# Shot-noise suppression in sequential double-barrier tunnelling

## Statement

A single nondegenerate level holds $n=0$ or $n=1$ electron. It is filled from the left contact at rate $G_L$ when empty and emptied into the right contact at rate $G_R$ when full. Reverse tunnelling is absent, both rates are constant, and the past affects the next event through the present $n$ alone. With $\Gamma=G_L+G_R$, the mean current and the zero-frequency Fano factor are

$$
I=q\,\frac{G_LG_R}{\Gamma},\qquad
F=\frac{S(0)}{2qI}=\frac{G_L^2+G_R^2}{\Gamma^2}
=\frac12+\frac{(G_L-G_R)^2}{2\Gamma^2}. \tag{1}
$$

The last form shows that $F$ has its minimum, $1/2$, at $G_L=G_R$.

**Conventions.** Here $q>0$ is the elementary charge, and currents count as positive when electrons move from left to right. $S$ is the one-sided spectral density, so a Poisson current has $S=2qI$ and $F=1$. If $Q_t$ is the charge passed in time $t$, then $S(0)=2\lim_{t\to\infty}\mathrm{Var}(Q_t)/t$.

**Setting.** An InAs quantum dot between GaAs contacts is represented by one such level with a rate ratio $G_L/G_R$ of 10 to 1. The emptying rate is assumed to be $G_R=$ 10⁹ s$^{-1}$, and the two barrier capacitances are assumed equal. The model then carries $I=$ 146 pA.

## A wrong attempt

**This derivation is wrong, and so is its result.**

> Let $i_L$ and $i_R$ be the currents through the two barriers. At fixed bias, the current in the outer circuit is
>
> $$i=a\,i_L+(1-a)\,i_R,\qquad a=\frac{C_R}{C_L+C_R}. \tag{2}$$
>
> Both barriers carry the mean current $I$. Each is a tunnel barrier, so each is an independent source of full shot noise:
>
> $$S_L=S_R=2qI,\qquad S_{LR}=0. \tag{3}$$
>
> Hence $S=2qI\,[a^2+(1-a)^2]$. For equal capacitances $a=1/2$, and $F=1/2$ for every ratio of the rates.

## The symptom

Let $N_L$ and $N_R$ be the numbers of electrons that have crossed the two barriers in time $t$. The occupation changes by $n(t)-n(0)=N_L-N_R$. Under (3) the variances of two independent Poisson counts add:

$$
\mathrm{Var}(N_L-N_R)=\frac{2It}{q}.
$$

This grows without bound, whereas $n(t)-n(0)$ can be only $-1$, $0$ or $1$ and therefore has a variance of at most 1. In the setting, the variance computed from (3) exceeds the bound 1 after $t=q/(2I)=$ 0.550 ns.

The dependence on $a$ is a second sign. The charges $q[aN_L+(1-a)N_R]$ for two values of $a$ between 0 and 1 differ by at most $q$, so they have the same $S(0)$. The attempt nevertheless gives $F=1$ for $a=1$ and $F=1/2$ for $a=1/2$.

## The faulty line

The fault is (3). Equation (2) is sound. An electron that enters the dot blocks the left barrier and opens the right one. The rate at each barrier thus follows the charge on the dot, which correlates the two currents. The random sources that remain after this feedback is separated out are uncorrelated; the barrier currents are not.

## Mended derivation

**Mean current.** In the steady state, filling and emptying balance: $G_L(1-\langle n\rangle)=G_R\langle n\rangle$. Hence $\langle n\rangle=G_L/\Gamma$, and electrons pass at the mean rate $J=G_LG_R/\Gamma$. This gives $I=qJ$.

**Random sources.** Separate each barrier current into its rate at the present occupation and a remainder:

$$
\frac{i_L}{q}=G_L(1-n)+\xi_L,\qquad
\frac{i_R}{q}=G_Rn+\xi_R. \tag{4}
$$

Given the past, $\xi_L$ and $\xi_R$ have zero mean, so their values at different times are uncorrelated. In a short interval $dt$, each barrier passes one electron with mean probability $J\,dt$, which is also the variance of its count to first order in $dt$. Events at both barriers within $dt$ have a probability of order $dt^2$. The sources are therefore white and mutually uncorrelated, each with one-sided density $2J$.

**Charge feedback.** Charge conservation, $dn/dt=(i_L-i_R)/q$, gives for the deviation $\delta n=n-\langle n\rangle$

$$
\frac{d\,\delta n}{dt}=-\Gamma\,\delta n+\xi_L-\xi_R .
$$

With the time factor $e^{i\omega t}$, the Fourier amplitudes obey

$$
\delta n=\frac{\xi_L-\xi_R}{\Gamma+i\omega}. \tag{5}
$$

At $\omega=0$, inserting (5) into (4) gives

$$
\frac{\delta i_L}{q}=\xi_L-G_L\frac{\xi_L-\xi_R}{\Gamma}
=\frac{G_R\xi_L+G_L\xi_R}{\Gamma},
$$

$$
\frac{\delta i_R}{q}=\xi_R+G_R\frac{\xi_L-\xi_R}{\Gamma}
=\frac{G_R\xi_L+G_L\xi_R}{\Gamma}.
$$

The two fluctuations are equal, so $a$ drops out of (2). Adding the powers of the uncorrelated sources yields

$$
S(0)=2q^2J\,\frac{G_R^2+G_L^2}{\Gamma^2}
=2qI\,\frac{G_L^2+G_R^2}{\Gamma^2},
$$

which proves (1).

**Check by waiting times.** Between two successive departures to the right, the dot waits to be filled and then to be emptied. These waits are independent and exponentially distributed. Their sum $\tau$ has mean $1/G_L+1/G_R$ and variance $1/G_L^2+1/G_R^2$. For a renewal process with finite variance of $\tau$, the ratio of variance to mean of the count tends to $\mathrm{Var}(\tau)/\langle\tau\rangle^2$ at long times. Thus

$$
F=\frac{1/G_L^2+1/G_R^2}{(1/G_L+1/G_R)^2}
=\frac{G_L^2+G_R^2}{(G_L+G_R)^2}.
$$

## Size of the error

For the rate ratio of 10 to 1, the model gives:

| Quantity | Wrong attempt | Mended derivation |
|---|---:|---:|
| $F$ | 0.500 | 0.835 |
| $S(0)$ in A²/Hz | 2.33 × 10⁻²⁹ | 3.90 × 10⁻²⁹ |

The slip understates the noise power by 40.1 %, or 2.23 dB. For equal capacitances, the wrong Fano factor is $1/2$ at every rate ratio, and the mended one depends on the rate ratio alone; the spectral densities also scale with the assumed $G_R$.

At equal rates and equal capacitances, the wrong attempt also gives $1/2$, so comparing $F$ in that case does not expose the slip.

How far apart must the two rates be for the slip to show in $F$? The plot gives the zero-frequency Fano factor from both derivations against $G_L/G_R$, for equal capacitances. The two results touch only at equal rates; on either side the mended $F$ climbs towards the Poisson value 1, while the wrong one stays at $1/2$.

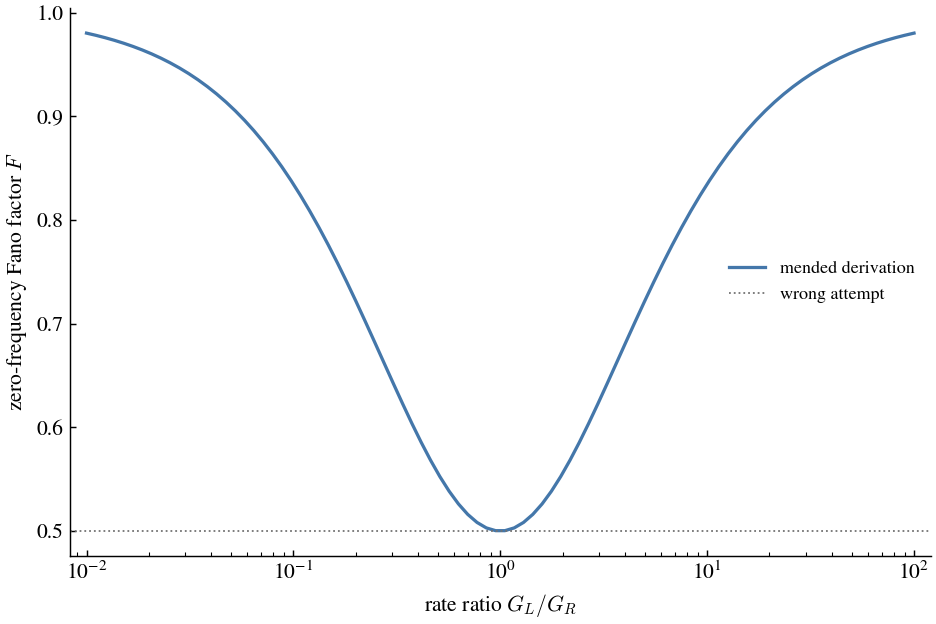

## Where the wrong value reappears

For $a=1/2$, equations (2), (4) and (5) give at any frequency of this rate model

$$
\frac{\delta i}{q}=\frac{\xi_L+\xi_R}{2}
+\frac{G_R-G_L}{2}\,\frac{\xi_L-\xi_R}{\Gamma+i\omega},
$$

and hence

$$
\frac{S(\omega)}{2qI}=\frac12+\frac{(G_L-G_R)^2}{2(\Gamma^2+\omega^2)}. \tag{6}
$$

As $\omega\to\infty$, the feedback term vanishes and (6) tends to $1/2$, the value of the wrong attempt. The excess over $1/2$ falls to half its zero-frequency value at $\omega=\Gamma$, which is a frequency of 1.75 GHz for the assumed rates. The zero-frequency result (1) is the limit of (6) for $\omega\ll\Gamma$.